# Moving one condition at a time: the emission line of N pairs in the lowest Landau level

**Question.** A model semiconductor layer holds $N$ electrons and $N$ holes, all in their lowest Landau level, at 20 T. What happens to the photon energy of pair recombination if I change (1) the number of pairs, (2) the charge balance, (3) the field, or (4) the distance between the electron and hole sheets?

## Premises

The layer has area $A$, periodic boundary conditions and $M=A/(2\pi l^2)$ orbitals $\varphi_i$ per carrier type, with $l=\sqrt{\hbar/eB}$ and $e>0$. Each carrier type has one spin state. Mixing with higher Landau levels and Zeeman energies are dropped, and the gap $E_g$ is held fixed. The assumed parameters are a mass of 0.03 free-electron masses for both carriers and a relative permittivity $\varepsilon=$ 16.

Electrons ($c_i$) occupy $\varphi_i$, holes ($h_i$) occupy $\varphi_i^*$. With $F_{ij}(\mathbf q)=\langle\varphi_i|e^{-i\mathbf q\cdot\mathbf r}|\varphi_j\rangle$ the densities are

$$\rho_e(\mathbf q)=\sum_{ij}F_{ij}c_i^\dagger c_j,\qquad \rho_h(\mathbf q)=\sum_{ij}F_{ij}h_j^\dagger h_i .$$

Put $\delta\rho=\rho_e-\rho_h$ and $V(q)=e^2/(2\varepsilon\varepsilon_0 q)$. Colons denote normal ordering, and a neutralising background removes $\mathbf q=0$:

$$H=\epsilon_eN_e+\epsilon_hN_h+\frac1{2A}\sum_{\mathbf q\ne0}V(q):\!\delta\rho(\mathbf q)\,\delta\rho(-\mathbf q)\!:,\qquad \epsilon_e+\epsilon_h=E_g+\frac{\hbar eB}{m}.$$

The last term of the pair energy is two zero-point energies $\hbar\omega_c/2$, with $\omega_c=eB/m$.

## The result I lean on

Let $P^+=\sum_i c_i^\dagger h_i^\dagger$. Both $[\rho_e,P^+]$ and $[\rho_h,P^+]$ equal $\sum_{ij}F_{ij}c_i^\dagger h_j^\dagger$, so $[\delta\rho(\mathbf q),P^+]=0$. Light sees a pair that carries no charge density at any wavevector.

Undoing the normal ordering costs a one-body term. In the lowest Landau level $F(\mathbf q)$ is $e^{-q^2l^2/4}$ times a unitary matrix, so $F(\mathbf q)F(-\mathbf q)=e^{-q^2l^2/2}\,\mathbb 1$ and the term is $-\tfrac12E_0(N_e+N_h)$. For $M\to\infty$,

$$E_0=\int\!\frac{d^2q}{(2\pi)^2}V(q)e^{-q^2l^2/2}=\sqrt{\frac{\pi}{2}}\;\frac{e^2}{4\pi\varepsilon\varepsilon_0l}.$$

Since $P^+$ adds one electron and one hole,

$$[H,P^+]=E_XP^+,\qquad E_X=E_g+\frac{\hbar eB}{m}-E_0 .$$

Hence $|N\rangle\propto(P^+)^N|0\rangle$, for $N\le M$, is an eigenstate with energy $NE_X$. Here $|0\rangle$ has a full valence level and an empty conduction level.

At 20 T I get $l=$ 5.74 nm, $E_0=$ 19.7 meV and $\hbar\omega_c=$ 77.2 meV. The cyclotron energy exceeds three times $E_0$.

## Change 1: more pairs

*Reasoning.* A new pair meets repulsion and attraction from the pairs already present. Because $P^+$ commutes with the charge density, these cancel, exchange included. I predict zero shift.

*Calculation.* $NE_X-(N-1)E_X=E_X$ for every $N$ from 1 to $M$. The shift is zero.

## Change 2: surplus electrons

*Reasoning.* The commutator is an operator identity. It does not ask whether the state is neutral, so I again predict zero shift.

*Calculation.* Uniform light couples to recombination through $P^-=(P^+)^\dagger$, and the adjoint identity is $[H,P^-]=-E_XP^-$. If $H\Psi=E\Psi$, then

$$HP^-\Psi=(E-E_X)P^-\Psi .$$

Whenever $P^-\Psi\neq0$, the photon carries $E_X$. Surplus electrons can change the strength of the line, through the norm of $P^-\Psi$, but not its position.

## Change 3: a stronger field

*Reasoning.* The symmetry survives, so every $N$ must shift equally. Two terms compete: the zero-point energy rises as $B$, while the binding $E_0\propto1/l$ rises as $\sqrt B$. From

$$\frac{dE_X}{dB}=\frac{1}{B}\left(\hbar\omega_c-\frac{E_0}{2}\right)$$

and $\hbar\omega_c>3E_0$, I predict a blue shift, reduced by the binding.

*Calculation.* Going from 20 T to 25 T, the zero-point part contributes +19.3 meV and the binding −2.32 meV. The line moves up by 17.0 meV for each $N$.

## Change 4: pull the sheets apart

Now the electron and hole sheets are a distance $d$ apart, at the original field. The attraction becomes $V(q)e^{-qd}$, while both repulsions keep $V(q)$. The equality of the matrix elements is broken.

*Reasoning.* Weaker attraction means a blue shift. My first guess was that the line would also depend on $N$ at first order in $d$. That guess is wrong. The Hamiltonian gains

$$\frac1A\sum_{\mathbf q}U(q)\rho_e(\mathbf q)\rho_h(-\mathbf q),\qquad U(q)=V(q)\left(1-e^{-qd}\right)=\frac{e^2d}{2\varepsilon\varepsilon_0}+O(d^2),$$

where $\mathbf q=0$ is included and supplies the capacitor energy. The linear term does not depend on $q$, so it is a contact repulsion between electrons and holes. A contact force between identical fermions in one spin state vanishes. I may therefore add the matching electron-electron and hole-hole contact terms for free, and the equality is restored. To first order in $d$ every $N$ shifts by the same amount,

$$K=\frac{1}{2\pi l^2}\,\frac{e^2d}{2\varepsilon\varepsilon_0}=\frac{e^2d}{4\pi\varepsilon\varepsilon_0l^2}.$$

Dependence on $N$ can start at $d^2$.

*Calculation.* To find that dependence I take the line as the difference of the mean energies in $|N\rangle$ and $|N-1\rangle$. Since $\delta\rho|N\rangle=0$, I can replace $\rho_h(-\mathbf q)$ by $\rho_e(-\mathbf q)$ when it acts on $|N\rangle$. This state is an equal-weight sum over all sets of $N$ orbitals. The probability that orbital $i$ is filled and a different orbital $j$ is empty is $N(M-N)/[M(M-1)]$, and for traceless $F$ this gives

$$\langle\rho_e(\mathbf q)\rho_h(-\mathbf q)\rangle=\frac{N(M-N)}{M-1}\,e^{-q^2l^2/2}.$$

The diagonal elements of $F$ carry the same factor because their sum is zero. In a square layer, the nonzero $\mathbf q$ with a nonzero trace have $q^2l^2\ge2\pi M$, and their contribution vanishes for $M\to\infty$.

With $\nu=N/M$ fixed in this limit, the added energy is $M[K\nu^2+J\nu(1-\nu)]$, where

$$J=\int\!\frac{d^2q}{(2\pi)^2}U(q)e^{-q^2l^2/2}=E_0\left[1-e^{d^2/2l^2}\operatorname{erfc}\!\left(\frac{d}{\sqrt2\,l}\right)\right].$$

Differentiating with respect to $N=M\nu$ gives the line shift

$$\Delta(\nu)=J+2\nu(K-J),\qquad K-J=\frac{E_0d^2}{2l^2}+O(d^3).$$

Because $1-e^{-x}<x$ for $x>0$, $K>J$: filling the level adds to the blue shift. For $d=$ 1 nm:

| Filling $\nu$ | Line shift (meV) |
|---|---|
| $\nu\to0$ | +2.46 |
| $1/2$ | +2.73 |
| $1$ | +3.01 |

The spread from empty to full level is 0.546 meV, less than a quarter of the shift at half filling.

Doubling $d$ separates the two effects. At half filling $\Delta=K$, so the shift doubles. The spread grows by a factor of 3.68; its leading $d^2$ term alone would give 4.

The three curves start with a common slope and fan out as the sheets separate, with the full level on top and half filling on a straight line. They show the line shift $\Delta(\nu)$ against $d$ for $\nu\to0$, $1/2$ and $1$, with the field held at 20 T and $\varepsilon=$ 16.

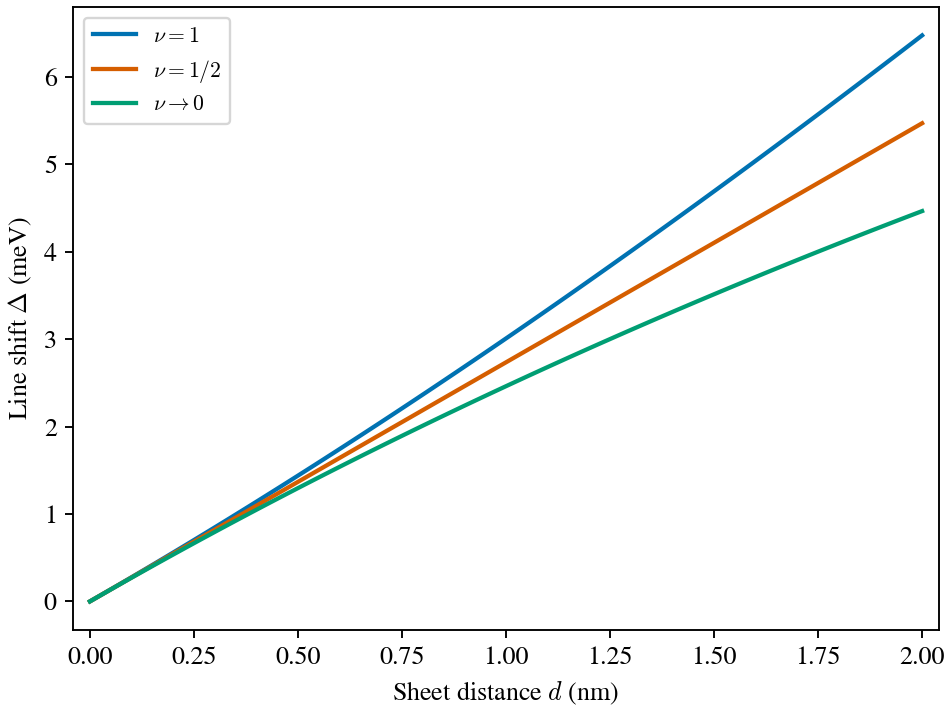

## Answer

| Change | Shift of the line | Dependence on $N$ |
|---|---|---|
| More pairs | zero | none |
| Surplus electrons | zero | none |
| Field from 20 T to 25 T | +17.0 meV | none |
| Sheets 1 nm apart | +2.73 meV at $\nu=1/2$ | starts at order $d^2$, upward with filling |

These values belong to the model with its assumed mass and permittivity. The fourth row rests on mean energies in $|N\rangle$ for $M\to\infty$.